# Error amplification in two-colour pyrometry

**Student:** My InP wafer sits behind a window that collects arsenic. A two-colour pyrometer divides one signal by the other. Doesn't the coating drop out?

**Lecturer:** A factor drops out of a quotient if it is the same in both channels. Let us find out what happens to one that is not. Call the wavelengths $\lambda_1<\lambda_2$ and the true wafer temperature $T$. I use these premises:

1. Each channel is narrow and its detector is linear.
2. The wafer is opaque at both wavelengths and has one temperature. Stray light, reflected light and emission from the window and its coating are zero.
3. Each channel receives the blackbody radiance times a factor $e_i$, the product of wafer emissivity and coating transmission. The clean window, optics and detector enter a calibrated constant $K_i$.
4. The blackbody radiance follows Wien's law, with $c_2=hc/k_B$.

The signals are then

$$S_i=K_i\,e_i\,\lambda_i^{-5}\exp\!\left(-\frac{c_2}{\lambda_i T}\right),\qquad i=1,2 .$$

**Student:** Thermal radiation follows Planck's law. What does Wien's form cost us?

**Lecturer:** Planck's law has $1/(e^{x}-1)$ where Wien's has $e^{-x}$, with $x=c_2/(\lambda T)$. Their quotient is $1/(1-e^{-x})$, so the correction is governed by $e^{-x}$, which grows with wavelength. For a wafer at 750 K and a longer wavelength of 900 nm, $e^{-x}$ is 5.5 × 10⁻¹⁰. We will still check the final temperature against Planck's law.

## The ratio temperature

**Student:** Fine. Divide the signals.

**Lecturer:** The powers of wavelength and the calibration constants go into one known number, $A=(K_1/K_2)(\lambda_2/\lambda_1)^5$. The exponents subtract:

$$Q=\frac{S_1}{S_2}=A\,\frac{e_1}{e_2}\exp\!\left[-\frac{c_2}{T}\left(\frac1{\lambda_1}-\frac1{\lambda_2}\right)\right].$$

Define a length $L$ by

$$\frac1L=\frac1{\lambda_1}-\frac1{\lambda_2},\qquad L=\frac{\lambda_1\lambda_2}{\lambda_2-\lambda_1}>0 .$$

This gives

$$Q=A\,\frac{e_1}{e_2}\,e^{-c_2/(LT)} .$$

The instrument does not know $e_1/e_2$. Its ratio temperature $T_q$ is the temperature it reports when it takes that quotient as 1:

$$Q=A\,e^{-c_2/(LT_q)} .$$

The exponential rises strictly from 0 to 1 as $T_q$ runs from 0 to infinity. Hence there is one positive solution if $Q<A$, and no finite one otherwise. Now equate the two expressions for $Q$, cancel $A$ and take logarithms:

$$\ln\frac{e_1}{e_2}-\frac{c_2}{LT}=-\frac{c_2}{LT_q}.$$

Multiplying by $L/c_2$ and rearranging gives

$$\boxed{\frac1T-\frac1{T_q}=\frac{L}{c_2}\ln\frac{e_1}{e_2}}$$

**Student:** So a gray coating does drop out. Replace $e_1$ and $e_2$ by $ge_1$ and $ge_2$, and nothing changes.

**Lecturer:** Yes, for any common factor $g>0$. If $e_1=e_2$, the logarithm vanishes and $T_q=T$. If $e_1<e_2$, the logarithm is negative, so $1/T_q>1/T$ and the instrument reads low.

## Where the amplification comes from

**Student:** You call $L$ a length. Why should I think of it as a wavelength?

**Lecturer:** Compare a one-colour pyrometer at wavelength $\lambda$. It reports the temperature $T_\lambda$ at which a blackbody would give the same signal:

$$e\,e^{-c_2/(\lambda T)}=e^{-c_2/(\lambda T_\lambda)}
\quad\Longrightarrow\quad
\frac1T-\frac1{T_\lambda}=\frac{\lambda}{c_2}\ln e .$$

The boxed equation has the same form, with $\lambda$ replaced by $L$ and $e$ by $e_1/e_2$. There is also an energy reading. Multiply the definition of $1/L$ by $hc$:

$$\frac{hc}{L}=\frac{hc}{\lambda_1}-\frac{hc}{\lambda_2}.$$

The quotient of two Boltzmann factors is a Boltzmann factor for the difference of the photon energies. Close wavelengths leave a small energy difference, and therefore a weak relative dependence of $Q$ on temperature.

**Student:** Is $L$ longer than both wavelengths?

**Lecturer:** Check the two quotients:

$$\frac{L}{\lambda_1}=\frac{\lambda_2}{\lambda_2-\lambda_1}>1,\qquad
\frac{L}{\lambda_2}=\frac{\lambda_1}{\lambda_2-\lambda_1}.$$

So $L$ exceeds the shorter wavelength for every pair. It exceeds the longer one if and only if $\lambda_2<2\lambda_1$.

**Student:** Suppose I enter a correction for $e_1/e_2$. How does an error in that entry reach the temperature?

**Lecturer:** Let the entered quotient be $\rho$, and the corrected reading $\hat T$. The instrument solves $Q=A\rho\,e^{-c_2/(L\hat T)}$, so

$$\frac1{\hat T}=\frac1{T_q}+\frac{L}{c_2}\ln\rho .$$

Differentiate at fixed $Q$, which fixes $T_q$. The left side gives $-d\hat T/\hat T^2$, and therefore

$$d\hat T=-\frac{L\hat T^2}{c_2}\,\frac{d\rho}{\rho}.$$

For a one-colour instrument with an entered emissivity, the same steps give this formula with $\lambda$ in place of $L$. At equal temperature and equal small relative error, the two-colour error is larger than that of the channel at $\lambda_1$ by the factor $L/\lambda_1$.

## Is the ratio reading still the better one?

**Student:** Is that comparison fair? The relative error of a quotient may be much smaller than the error of each factor.

**Lecturer:** Then compare the readings for the same pair $e_1,e_2$. Let $T_1$ and $T_2$ be the one-colour readings, and write $u_i=1/T_i-1/T=-(\lambda_i/c_2)\ln e_i$. Insert $\ln e_i=-c_2u_i/\lambda_i$ into the boxed equation:

$$\frac1{T_q}-\frac1T=L\left(\frac{u_1}{\lambda_1}-\frac{u_2}{\lambda_2}\right)
=\frac{\lambda_2u_1-\lambda_1u_2}{\lambda_2-\lambda_1}.$$

The weights $\lambda_2/(\lambda_2-\lambda_1)$ and $-\lambda_1/(\lambda_2-\lambda_1)$ add up to 1, so $1/T$ can be added on both sides:

$$\frac1{T_q}=\frac{\lambda_2/T_1-\lambda_1/T_2}{\lambda_2-\lambda_1}.$$

Plot $1/T_\lambda$ against $\lambda$ and draw a straight line through the two readings. Its value at $\lambda=0$ is $1/T_q$.

**Student:** So a two-colour pyrometer extrapolates?

**Lecturer:** It does. A gray factor tilts the line and leaves its intercept in place. A factor that differs between the channels moves the intercept. Subtract $u_1$ from the combination above:

$$\left(\frac1{T_q}-\frac1T\right)-u_1=\frac{\lambda_1(u_1-u_2)}{\lambda_2-\lambda_1}.$$

If $u_1>u_2\ge0$, both one-colour readings are at or below $T$, and the ratio reading is the lowest of the three.

**Student:** When does a coating do that?

**Lecturer:** Take a coating of thickness $d$ that absorbs without reflecting, with transmission $\tau_i=e^{-\alpha_i d}$. Let the wafer emissivity $\varepsilon$ be equal in both channels and correctly entered in the one-colour instruments. From here on $T_1$ and $T_2$ are these corrected readings. Their remaining errors come from $\tau_i$ alone, so $u_i=\lambda_i\alpha_id/c_2$. The condition $u_1>u_2$ becomes

$$\alpha_1\lambda_1>\alpha_2\lambda_2 .$$

The common $\varepsilon$ cancels in the two-colour quotient, which leaves $\ln(e_1/e_2)=-(\alpha_1-\alpha_2)d$. The comparison above therefore holds with $\tau_i$ in place of $e_i$, and under this condition the two-colour instrument has the largest error of the three.

## InP behind the coated window

**Student:** Put numbers in.

**Lecturer:** The wafer is at 750 K, and the channels are at 800 nm and 900 nm. Their photon energies are 1.55 eV and 1.38 eV. Both exceed the InP band gap of 1.35 eV, a compiled value for 300 K (Dahvyd Wing 2021). Opacity at the growth temperature remains our premise.

The other parameters describe a model wafer and a model coating:

| Assumed parameter | Value |
|---|---|
| wafer emissivity $\varepsilon$, both channels | 0.65 |
| coating thickness $d$ | 50 nm |
| absorption coefficient $\alpha_1$ | 10⁴ cm$^{-1}$ |
| absorption coefficient $\alpha_2$ | 6 × 10³ cm$^{-1}$ |

The transmissions are 0.951 and 0.970, and their quotient is 0.980.

**Student:** Can a quotient that close to 1 matter?

**Lecturer:** Apply the effective wavelength. Here $L$ is 7200 nm, which is 9 times $\lambda_1$ and 8 times $\lambda_2$. With $c_2$ equal to 0.014388 m K, the boxed equation, solved for the reading, is

$$T_q=\left[\frac1T-\frac{L}{c_2}\ln\frac{e_1}{e_2}\right]^{-1}.$$

The one-colour readings follow from $1/T_i=1/T+\lambda_i\alpha_id/c_2$:

| Instrument | Reading (K) | Reading minus $T$ (K) |
|---|---|---|
| one colour, $\lambda_1$ | 748.44 | -1.56 |
| one colour, $\lambda_2$ | 748.95 | -1.05 |
| two colours | 744.41 | -5.59 |

Solving for the two-colour reading with Planck's law in place of Wien's gives 744.41 K.

The plot below extends the straight line through the two inverse one-colour readings to $\lambda=0$, for the wafer at 750 K behind the 50 nm model coating. The line rises towards short wavelengths and meets the axis at $1/T_q$, farther from $1/T$ than either one-colour reading. For a gray coating, with $\alpha_2$ raised to the value of $\alpha_1$, the line tilts the other way and meets the axis at $1/T$.

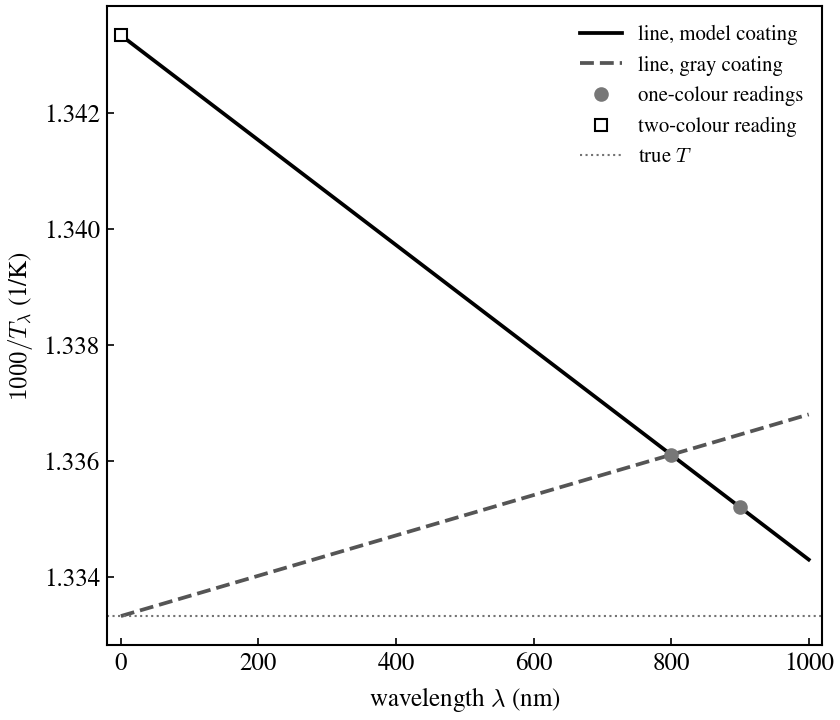

**Student:** The ratio reading is the worst of the three.

**Lecturer:** In this model $\alpha_1\lambda_1>\alpha_2\lambda_2$, so the inequality predicts that order. The sensitivity formula shows the scale: at 750 K, a 1 % error in the entered quotient shifts the two-colour temperature by 2.81 K to first order. A 1 % error in the entered emissivity shifts the reading at $\lambda_1$ by 0.313 K.

**Student:** What if I move the wavelengths apart to make $L$ small?

**Lecturer:** At fixed $\lambda_1$ that does lower $L$, because

$$\frac{\partial L}{\partial\lambda_2}=-\frac{\lambda_1^2}{(\lambda_2-\lambda_1)^2}<0 .$$

But $L$ stays above $\lambda_1$, its limit for $\lambda_2\to\infty$. Suppose we also require photon energies no smaller than the quoted gap. Then $\lambda_2$ can reach 918 nm, and $L$ falls to 6205 nm. To first order the temperature error falls in proportion to $L$ if the relative error in $e_1/e_2$ stays the same.

**Student:** And if I keep the wavelengths and measure the coating?

**Lecturer:** Enter $\rho=\tau_1/\tau_2$. The correction term $(L/c_2)\ln\rho$ then cancels the coating term, and $\hat T=T$. A common factor in both measured transmissions does no harm. As the coating grows with fixed $\alpha_i$, the quotient changes as $e^{-(\alpha_1-\alpha_2)d}$, so the entry has to follow the thickness unless $\alpha_1=\alpha_2$.